# Why the error vanishes in two steps, with and without a preconditioner

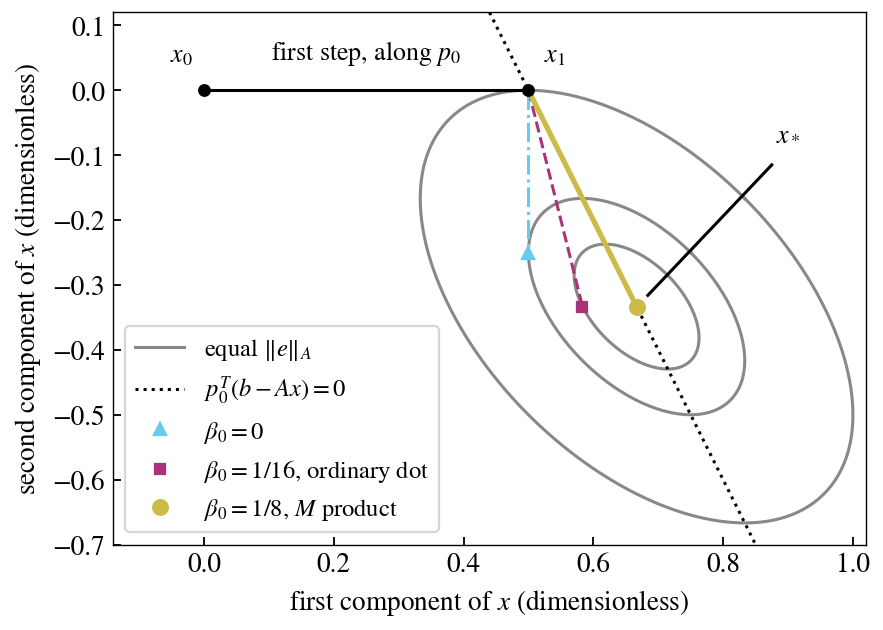

Ordinary conjugate gradients solves a positive definite $2\times2$ system in two steps, in exact arithmetic. Here $A=\begin{pmatrix}2&1\\1&2\end{pmatrix}$, $b=(1,0)^T$, and the preconditioner is $M=\mathrm{diag}(1,2)$.

**What carries over.** $M$ leaves the first residual unchanged, so both methods start along $p_0=(1,0)^T$ and reach the same $x_1$. On the dotted line, no move along $p_0$ can lower the energy-norm error. The solution $x_*$ must lie on this line, and $M$ does not appear in its equation. A second step that follows it to the lowest error therefore ends at $x_*$.

**What changes.** At $x_1$ the residual is $(0,-1/2)^T$; solving with $M$ turns it into $(0,-1/4)^T$. Adding $\beta_0p_0$ must tilt either vector onto the dotted line. Read that line's slope $s$ from the axes: the ordinary method needs $\beta_0=1/(2|s|)=1/4$, the preconditioned one $1/(4|s|)=1/8$.

The $M$ product supplies this value, because it counts the second component twice: $2\times(1/4)^2=1/8$. The ordinary dot product drops the factor 2. Its dashed path leaves $x_1$ too steeply and stops on the innermost ellipse, where the error is still finite.